# What does a Nosé–Hoover thermostat do to a free particle?

I am trying to understand the Nosé–Hoover thermostat in the simplest case I can think of: one particle in one dimension, with no force on it. I start it with too much kinetic energy. The thermostat variable enters like a friction coefficient, so I expected the kinetic temperature to settle at the target value. But when I linearise the equations I get an undamped oscillator. Do the nonlinear terms supply the missing damping? If they don't, what does the temperature do, and what changes when I change the thermostat mass $Q$?

---

## Answer

The nonlinear terms supply no damping. Without forces, the logarithm of the kinetic temperature moves like a particle in the Toda potential, an exponential plus a linear term, and that motion has a conserved energy. The derivation is the same for any number of degrees of freedom, so I will keep that number general and return to your single particle at the end.

### 1. Premises

Take $g$ classical Cartesian degrees of freedom with coordinates $q_i$, momenta $p_i$ and masses $m_i$. The Nosé–Hoover equations, in continuous physical time $t$ and with a single thermostat variable $\xi$, are

$$\dot q_i=\frac{p_i}{m_i},\qquad \dot p_i=F_i-\xi p_i,\qquad \dot\xi=\frac{2}{Q}\left(K-\frac{gk_BT}{2}\right),\qquad K=\frac{1}{2}\sum_{i=1}^{g}\frac{p_i^2}{m_i}.$$

The target temperature $T>0$ and the thermostat mass $Q>0$ are constants. In this convention $\xi$ is a rate and $Q$ has the dimension energy × time². Define the instantaneous kinetic temperature by

$$K=\frac{gk_BT_{\rm kin}}{2}.$$

I make two further assumptions: all forces vanish, $F_i=0$, and the initial kinetic energy is positive, $K(0)>0$.

### 2. Reduction to one equation

With $F_i=0$ the momentum equation integrates to

$$p_i(t)=p_i(0)\exp\left(-\int_0^t\xi\,dt'\right).$$

Every momentum is multiplied by the same positive factor. No momentum changes sign, and $K$ stays positive. The coordinates do not feed back into the motion, and the kinetic energy obeys

$$\dot K=\sum_i\frac{p_i\dot p_i}{m_i}=-2\xi K.$$

Since $K>0$, we can introduce

$$x=\ln\frac{T_{\rm kin}}{T}.$$

Then $\dot x=\dot K/K$ and $T_{\rm kin}=Te^x$, so the equations for $K$ and $\xi$ become

$$\dot x=-2\xi,\qquad \dot\xi=\frac{gk_BT}{Q}\,(e^x-1).$$

Differentiate the first and insert the second:

$$\boxed{\;\ddot x=-\omega^2\,(e^x-1),\qquad \omega^2=\frac{2gk_BT}{Q}\;}\tag{1}$$

This is the equation of the Toda oscillator, $\ddot x=-\omega^2V'(x)$, with the potential

$$V(x)=e^x-1-x.$$

Replacing $e^x-1$ by $x$ gives the harmonic oscillator you found. Equation (1) also shows why $\xi$ does not damp it: $\xi=-\dot x/2$ plays the part of the oscillator's velocity, and no term in $\dot x$ appears in its acceleration.

### 3. The first integral

Multiply (1) by $\dot x$. Both sides become time derivatives, and

$$\frac{d}{dt}\left[\frac{\dot x^2}{2}+\omega^2(e^x-x)\right]=0.$$

Dividing the bracket by $\omega^2$ and subtracting 1 gives a dimensionless constant of the motion,

$$E=\frac{\dot x^2}{2\omega^2}+V(x)=\frac{Q\xi^2}{gk_BT}+\frac{T_{\rm kin}}{T}-1-\ln\frac{T_{\rm kin}}{T}.\tag{2}$$

The potential is strictly convex because $V''=e^x>0$. It has its minimum $V(0)=0$ and grows without bound in both directions. Hence $E\ge0$, and $E=0$ is the fixed point $T_{\rm kin}=T$, $\xi=0$.

For $E>0$ the level set of (2) is a closed curve in the $(x,\dot x)$ plane with no fixed point on it. The system runs round this curve in a finite time $P$ and then repeats. **Every trajectory that does not start at the fixed point is periodic, with an amplitude that never decays.**

The turning points $x_-<0<x_+$ solve $V(x)=E$. With $y=e^x$ this condition reads $ye^{-y}=e^{-1-E}$, which is solved by the two real branches of the Lambert function:

$$\frac{T_{\min}}{T}=-W_0\!\left(-e^{-1-E}\right),\qquad \frac{T_{\max}}{T}=-W_{-1}\!\left(-e^{-1-E}\right).\tag{3}$$

The target temperature is still met on average. Integrate (1) over one period. The left side gives zero because $\dot x$ is periodic, so the time average of $e^x$ is 1:

$$\langle T_{\rm kin}\rangle=T\qquad\text{for every }E.\tag{4}$$

### 4. Hot spikes and cold phases

Call the part of the cycle with $x>0$ hot and the part with $x<0$ cold. Equation (2) gives $|\dot x|=\omega\sqrt{2(E-V)}$. Each phase consists of a trip from $x=0$ to a turning point and back, so

$$t_{\rm hot}=\frac{\sqrt2}{\omega}\int_0^{x_+}\frac{dx}{\sqrt{E-V(x)}},\qquad t_{\rm cold}=\frac{\sqrt2}{\omega}\int_{x_-}^{0}\frac{dx}{\sqrt{E-V(x)}},\tag{5}$$

and $P=t_{\rm hot}+t_{\rm cold}$.

To compare the two, use the coordinate $u=\operatorname{sgn}(x)\sqrt{2(e^x-1-x)}$, a smooth increasing function of $x$. It turns the orbit into a circle, which we parametrise by

$$u=\sqrt{2E}\,\sin\theta,\qquad \dot x/\omega=\sqrt{2E}\,\cos\theta.$$

Inserting these into $\dot u=(du/dx)\,\dot x$ gives the rate at which the angle advances:

$$\dot\theta=\omega\,\frac{du}{dx},\qquad \left(\frac{du}{dx}\right)^2=\frac{(e^x-1)^2}{2(e^x-1-x)}.\tag{6}$$

The difference between numerator and denominator, $D=(e^x-1)^2-2(e^x-1-x)$, satisfies $D(0)=0$ and $D'=2(e^x-1)^2$, which is positive for $x\ne0$. So $D$ has the sign of $x$. It follows that $\dot\theta>\omega$ in the hot phase and $\dot\theta<\omega$ in the cold phase. Each phase covers an angle $\pi$, and therefore

$$t_{\rm hot}<\frac{\pi}{\omega}<t_{\rm cold}\qquad\text{for every }E>0.\tag{7}$$

### 5. The period depends on the amplitude

**Small amplitude.** Insert $x=u+au^2+bu^3+\dots$ into

$$\frac{u^2}{2}=\frac{x^2}{2}+\frac{x^3}{6}+\frac{x^4}{24}+\dots$$

The terms in $u^3$ require $a+\tfrac16=0$, and those in $u^4$ require $b+\tfrac12a^2+\tfrac12a+\tfrac1{24}=0$. Thus $a=-\tfrac16$ and $b=\tfrac1{36}$. By (6),

$$P=\frac1\omega\int_0^{2\pi}\frac{dx}{du}\,d\theta=\frac1\omega\int_0^{2\pi}\left(1-\frac u3+\frac{u^2}{12}+\dots\right)d\theta.$$

Odd powers of $u$ integrate to zero, and the average of $u^2$ over $\theta$ is $E$. Hence

$$P=\frac{2\pi}{\omega}\left[1+\frac{E}{12}+O(E^2)\right].\tag{8}$$

**Large amplitude.** Here we can bound the two phases. By convexity, $V$ lies below its chord between $0$ and either turning point: $V(x)\le Ex/x_\pm$. Using the chord in (5) gives

$$t_{\rm hot}\le\frac{2\sqrt2\,x_+}{\omega\sqrt E},\qquad t_{\rm cold}\le\frac{2\sqrt2\,|x_-|}{\omega\sqrt E}.$$

At the cold turning point, $|x_-|=1+E-e^{x_-}$, so $E<|x_-|<1+E$. At the hot one, $e^{x_+}=1+E+x_+$, and $x_+<\sqrt{2E}$ because $V>x^2/2$ for $x>0$.

For a lower bound on $t_{\rm cold}$, note that during the cold phase $\dot x$ rises from $-\omega\sqrt{2E}$ to $+\omega\sqrt{2E}$, while (1) keeps the acceleration below $\omega^2$. Collecting these inequalities,

$$\frac{2\sqrt{2E}}{\omega}<t_{\rm cold}<\frac{2\sqrt{2E}}{\omega}\left(1+\frac1E\right),\qquad t_{\rm hot}<\frac{2\sqrt2\,\ln\left(1+E+\sqrt{2E}\right)}{\omega\sqrt E}.\tag{9}$$

As $E\to\infty$ at fixed $\omega$, the hot phase shrinks to zero duration and the period grows asymptotically as $\sqrt{8E}/\omega$. The turning-point relations also give $T_{\max}>(1+E)\,T$ and $T_{\min}<e^{-E}\,T$. A large oscillation is therefore a train of short, high spikes separated by long, deep cold phases.

The asymmetry comes from the feedback law. An excess of kinetic energy can drive $\xi$ upward arbitrarily fast, but since $K>0$, a deficit cannot drive it downward faster than $gk_BT/Q$.

**The role of $Q$.** If you start with $\xi(0)=0$, then $E$ in (2) does not contain $Q$, and neither do the extreme temperatures (3). All durations scale as $1/\omega\propto\sqrt Q$. Changing $Q$ then stretches the temperature curve in time and leaves its amplitude unchanged.

### 6. What this means for sampling

For your particle, $g=1$. Consider the canonical density extended by the thermostat variable,

$$\rho(p,\xi)\propto\exp\left[-\frac{p^2/m+Q\xi^2}{2k_BT}\right].$$

It is a stationary solution of the continuity equation, because

$$\frac{\partial(\rho\dot p)}{\partial p}+\frac{\partial(\rho\dot\xi)}{\partial\xi}=\rho\,\xi\left(\frac{p^2}{mk_BT}-1\right)-\rho\,\xi\left(\frac{p^2}{mk_BT}-1\right)=0.$$

On either half-line of $p$ we have $|p|=\sqrt{mk_BT}\,e^{x/2}$. Including the Jacobian $|dp/dx|\propto e^{x/2}$ and using (2),

$$\rho\,dp\,d\xi\propto e^{-E/2}\,dx\,d\xi.$$

The canonical ensemble is thus a mixture of Toda orbits with all values of $E$ and both signs of $p$. One trajectory keeps its value of $E$ and its sign of $p$. It reproduces the mean temperature by (4), but it is not ergodic and does not sample the Maxwell distribution.

### 7. Numerical illustration

Take one free particle in one dimension with target temperature $T$ = 300 K. Start it at $T_{\rm kin}$ = 3000 K with $\xi(0)=0$. Write $Q=k_BT\tau^2$, with an assumed model time constant $\tau$ = 100 fs. The particle's mass does not enter any of the following results.

Then $\omega=\sqrt2/\tau$ = 14.1 ps⁻¹, and the small-amplitude period is $2\pi/\omega$ = 444 fs. Equation (2) gives $E$ = 6.70. Since $\xi(0)=0$, the motion starts at the hot turning point. Solving $V(x)=E$ for the cold turning point and evaluating the integrals (5) gives:

| Quantity | Value |
|---|---|
| Highest kinetic temperature | 3000 K |
| Lowest kinetic temperature | 0.136 K |
| Time average of $T_{\rm kin}$, by quadrature | 300 K |
| Hot phase $t_{\rm hot}$ | 125 fs |
| Cold phase $t_{\rm cold}$ | 558 fs |
| Period $P$ | 683 fs |

The two phases lie on either side of $\pi/\omega$ = 222 fs, as (7) requires. The cold phase falls between the bounds 518 fs and 595 fs from (9). The period is 1.54 times the value from your linearised equation, and the particle spends 81.7 % of its time below the target temperature.

The starting temperature is varied in the plot below, which shows the period and its two phases from (5) at fixed $T$ = 300 K, $\tau$ = 100 fs and $\xi(0)=0$, with the present example marked at 3000 K. For a start close to the target, each phase lasts about $\pi/\omega$ and the period approaches your linearised value $2\pi/\omega$. A hotter start shortens the hot phase and lengthens the cold one, which takes up more and more of the growing period.

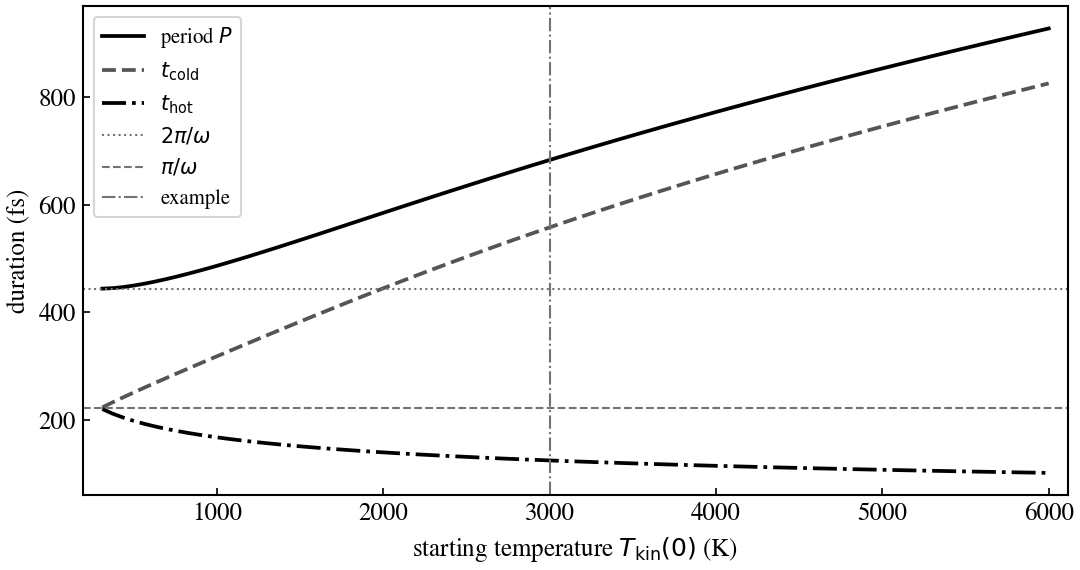

In each cycle it slows down by a factor of 148 in speed, without reversing, and is then accelerated back to its starting kinetic temperature of 3000 K.